\section{Charges and work-function difference from flat-band voltages of a bilayer}

\subsection{Thickness law}

A lower layer of thickness $t_1$ and permittivity $\varepsilon_1$ lies on the semiconductor, and an upper layer of thickness $t_2$ and permittivity $\varepsilon_2$ lies under the gate. The coordinate $x$ runs from the gate ($x=0$) to the semiconductor ($x=t_1+t_2$). SI units are used, and $q$ is the positive elementary charge. The sheet charge $Q_1$ sits at the semiconductor, $Q_2$ sits between the layers, and a uniform density $\rho_2$ fills the upper layer. The lower layer has no volume charge, and the stack has no dipole layers. The work-function difference $\phi_{ms}$, gate minus semiconductor, is written as a voltage.

At flat band the field in the semiconductor is zero. Gauss's law, integrated from the semiconductor towards the gate, gives the displacement along $+x$:
\begin{equation}
\mathcal D(x)=
\begin{cases}
-Q_1-Q_2-\rho_2\,(t_2-x), & 0<x<t_2,\\
-Q_1, & t_2<x<t_1+t_2 .
\end{cases}
\end{equation}
The potential of the gate side relative to the semiconductor side is the integral of $\mathcal D/\varepsilon$ over the stack. Adding it to $\phi_{ms}$ gives
\begin{equation}
V_{FB}=\phi_{ms}-Q_1\left(\frac{t_1}{\varepsilon_1}+\frac{t_2}{\varepsilon_2}\right)-\frac{Q_2t_2}{\varepsilon_2}-\frac{\rho_2t_2^2}{2\varepsilon_2}.
\label{eq:bilayer-law}
\end{equation}

\subsection{Problem}

A model stack represents ZrO$_2$ on chemical SiO$_2$. Its relative permittivities are assumed to be 4 for the lower layer and 20 for the upper layer. Two lower layers, of thickness $d$ and $2d$ with $d=$ 1.0 nm, each carry upper layers of thickness $h$, $2h$ and $3h$ with $h=$ 5.0 nm. The quantities $\phi_{ms}$, $Q_1$, $Q_2$ and $\rho_2$ are the same in all six stacks. The flat-band voltages below, in mV, were made for this exercise and rounded to whole millivolts.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $t_2=$ 5.0 nm & $t_2=$ 10.0 nm & $t_2=$ 15.0 nm\\
\hline
$t_1=$ 1.0 nm & −371 & −408 & −460\\
$t_1=$ 2.0 nm & −415 & −455 & −506\\
\hline
\end{tabular}
\end{center}

The voltage errors, rounding included, are taken as independent and Gaussian with zero mean and standard deviation $s_V=$ 1 mV. The thickness of each lower layer has an independent error of zero mean and standard deviation $s_t=$ 0.03 nm, shared by the three stacks on that layer. The upper thicknesses are taken as free of error. Find the four parameters and their standard errors.

\subsection{Why two lower thicknesses are needed}

For a single value of $t_1$, the replacement
\begin{equation}
Q_1\to Q_1+a,\qquad Q_2\to Q_2-a,\qquad \phi_{ms}\to\phi_{ms}+\frac{a\,t_1}{\varepsilon_1}
\end{equation}
leaves Eq.~(\ref{eq:bilayer-law}) unchanged for every $t_2$. Such a series therefore cannot separate $Q_1$, $Q_2$ and $\phi_{ms}$. A second value of $t_1$ removes this freedom, because the required change of $\phi_{ms}$ would differ between the two series.

\subsection{Inversion}

Let $V_{ij}$ be the voltage for $t_1=id$ and $t_2=jh$. Define
\begin{equation}
\Delta_j=V_{1j}-V_{2j},\qquad \bar\Delta=\frac{\Delta_1+\Delta_2+\Delta_3}{3},\qquad m_j=\frac{V_{1j}+V_{2j}}{2}.
\end{equation}
Equation~(\ref{eq:bilayer-law}) then separates into
\begin{align}
\Delta_j&=\frac{Q_1d}{\varepsilon_1},\\
m_j&=\phi_{ms}-\frac{3Q_1d}{2\varepsilon_1}-\frac{(Q_1+Q_2)h}{\varepsilon_2}\,j-\frac{\rho_2h^2}{2\varepsilon_2}\,j^2 .
\end{align}
The sum of squared residuals splits in the same way, since for each $j$ the squares of the two residuals add up to twice the squared residual of $m_j$ plus half the squared residual of $\Delta_j$. The three means fix a quadratic in $j$ without residual, and the least-squares value of the common difference is $\bar\Delta$. Hence
\begin{align}
Q_1&=\frac{\varepsilon_1\bar\Delta}{d},\label{eq:bilayer-q1}\\
Q_1+Q_2&=\frac{\varepsilon_2}{2h}\,(5m_1-8m_2+3m_3),\label{eq:bilayer-sum}\\
\rho_2&=-\frac{\varepsilon_2}{h^2}\,(m_1-2m_2+m_3),\label{eq:bilayer-rho}\\
\phi_{ms}&=3m_1-3m_2+m_3+\tfrac32\bar\Delta .\label{eq:bilayer-phi}
\end{align}

The data give $\bar\Delta=$ 45.7 mV and means $m_j$ of -393.0, -431.5 and -483.0 mV. The last equation contains no permittivity, so the inferred $\phi_{ms}$ does not depend on the two assumed values. The inferred $Q_1$ is proportional to $\varepsilon_1$, while $Q_1+Q_2$ and $\rho_2$ are proportional to $\varepsilon_2$.

The inversion fits both series with one quadratic in $t_2$, shifted down by $\bar\Delta$ for each thickness $d=$ 1.0 nm of the lower layer. The figure shows the six voltages and the fitted law against $t_2$ for $t_1=d$ and $t_1=2d$, together with its extrapolation to $t_1=0$, all with the four parameters held at their estimates. The extrapolated curve starts at $\phi_{ms}=$ -299.0 mV, where both thicknesses vanish.

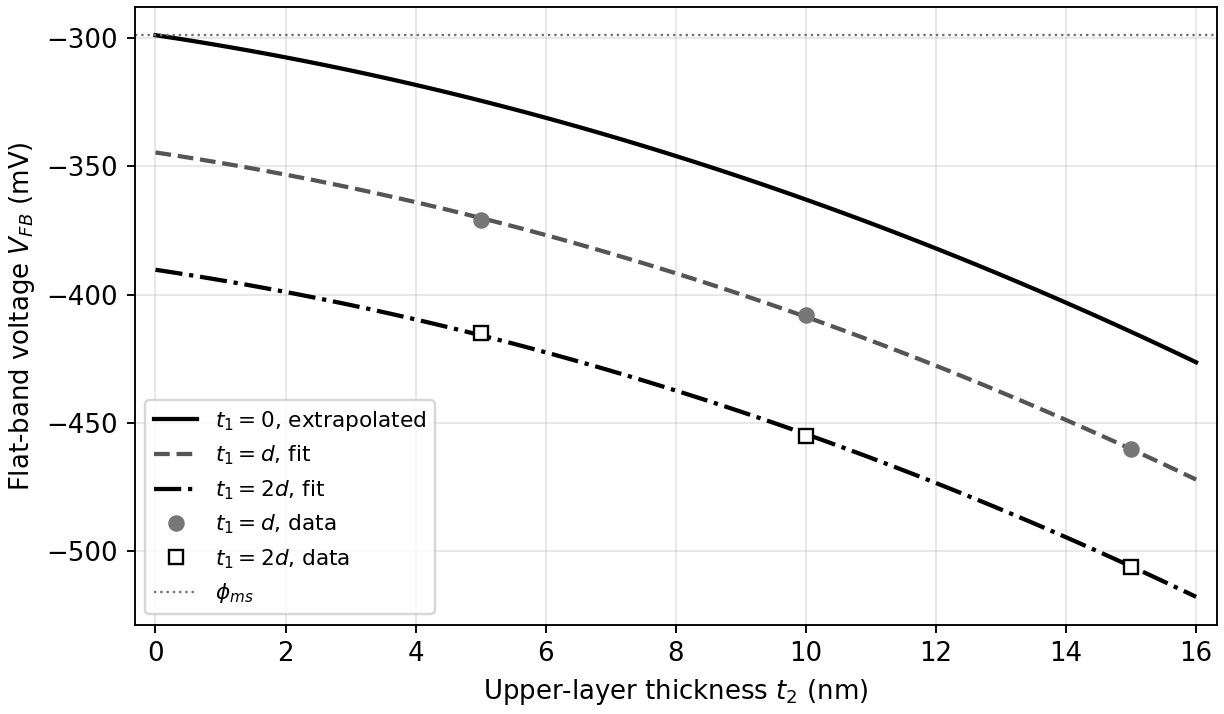

\subsection{Propagation of errors}

\paragraph{Voltages.} Independent errors of equal variance give $\mathrm{var}(m_j)=s_V^2/2$ and $\mathrm{var}(\bar\Delta)=2s_V^2/3$, with zero covariance between $m_j$ and $\bar\Delta$. The squared coefficients in Eqs.~(\ref{eq:bilayer-sum})--(\ref{eq:bilayer-phi}) then yield
\begin{align}
s(Q_1)&=\sqrt{\frac23}\,\frac{\varepsilon_1s_V}{d}, &
s(Q_1+Q_2)&=\frac{7\varepsilon_2s_V}{2h},\\
s(\rho_2)&=\frac{\sqrt3\,\varepsilon_2s_V}{h^2}, &
s(\phi_{ms})&=\sqrt{11}\,s_V .
\end{align}
For $\phi_{ms}$ the sum is $(9+9+1)/2+(9/4)(2/3)=11$.

\paragraph{Lower thicknesses.} Let the true thicknesses be $d+\delta_1$ and $2d+\delta_2$. Every voltage in row $i$ is then shifted by $-Q_1\delta_i/\varepsilon_1$ relative to the law at nominal thickness. Inserting these shifts into Eqs.~(\ref{eq:bilayer-q1})--(\ref{eq:bilayer-phi}) changes the estimates by
\begin{equation}
\delta Q_1=\frac{Q_1(\delta_2-\delta_1)}{d},\qquad
\delta\phi_{ms}=-\frac{Q_1}{\varepsilon_1}(2\delta_1-\delta_2),
\end{equation}
and leaves $Q_1+Q_2$ and $\rho_2$ unchanged, because the coefficients of the $m_j$ in their formulas add up to zero. With $Q_1$ replaced by its estimate, and with thickness and voltage errors independent of each other, the total variances are
\begin{align}
u^2(Q_1)&=\frac{2\varepsilon_1^2s_V^2}{3d^2}+\frac{2Q_1^2s_t^2}{d^2},\\
u^2(\phi_{ms})&=11s_V^2+5\left(\frac{\bar\Delta\,s_t}{d}\right)^2,\\
u^2(Q_2)&=s^2(Q_1+Q_2)+u^2(Q_1).
\end{align}
The last line holds because the errors of $Q_1+Q_2$ and $Q_1$ are uncorrelated. It also follows that the covariance of $Q_1$ and $Q_2$ is $-u^2(Q_1)$: an overestimate of one charge tends to go with an underestimate of the other.

In the variance of $Q_1$, the voltage term corresponds to 1.8 × 10¹⁰ cm$^{-2}$ and the thickness term to 4.3 × 10¹⁰ cm$^{-2}$, each given as a standard error of $Q_1/q$. The thickness term is the larger one.

\subsection{Consistency and result}

The law requires the three $\Delta_j$ to agree within error. The thickness errors are common to each row and cancel in $\Delta_j-\bar\Delta$. The scaled sum of squared residuals is
\begin{equation}
\chi^2=\frac{1}{2s_V^2}\sum_{j=1}^{3}(\Delta_j-\bar\Delta)^2 .
\end{equation}
Six data and four parameters leave two degrees of freedom, for which the probability of an equal or larger value is $\exp(-\chi^2/2)$. Here $\chi^2=$ 2.33 and the probability is 0.31. It exceeds $1/20$, so the data do not reject the law at that level.

\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Estimate & Standard error\\
\hline
$\phi_{ms}$ (mV) & -299.0 & 4.5\\
$Q_1/q$ (cm$^{-2}$) & 1.01 × 10¹² & 4.6 × 10¹⁰\\
$Q_2/q$ (cm$^{-2}$) & −5.89 × 10¹¹ & 9.0 × 10¹⁰\\
$(Q_1+Q_2)/q$ (cm$^{-2}$) & 4.20 × 10¹¹ & 7.7 × 10¹⁰\\
$\rho_2/q$ (cm$^{-3}$) & 5.75 × 10¹⁷ & 7.7 × 10¹⁶\\
\hline
\end{tabular}
\end{center}

For the model stack, the semiconductor interface carries positive charge, the boundary between the layers carries negative charge, and the upper layer is positively charged. Each of these signs is established by more than two standard errors. The net sheet charge $Q_1+Q_2$ is positive by the same criterion, so the negative charge between the layers compensates the positive interface charge in part.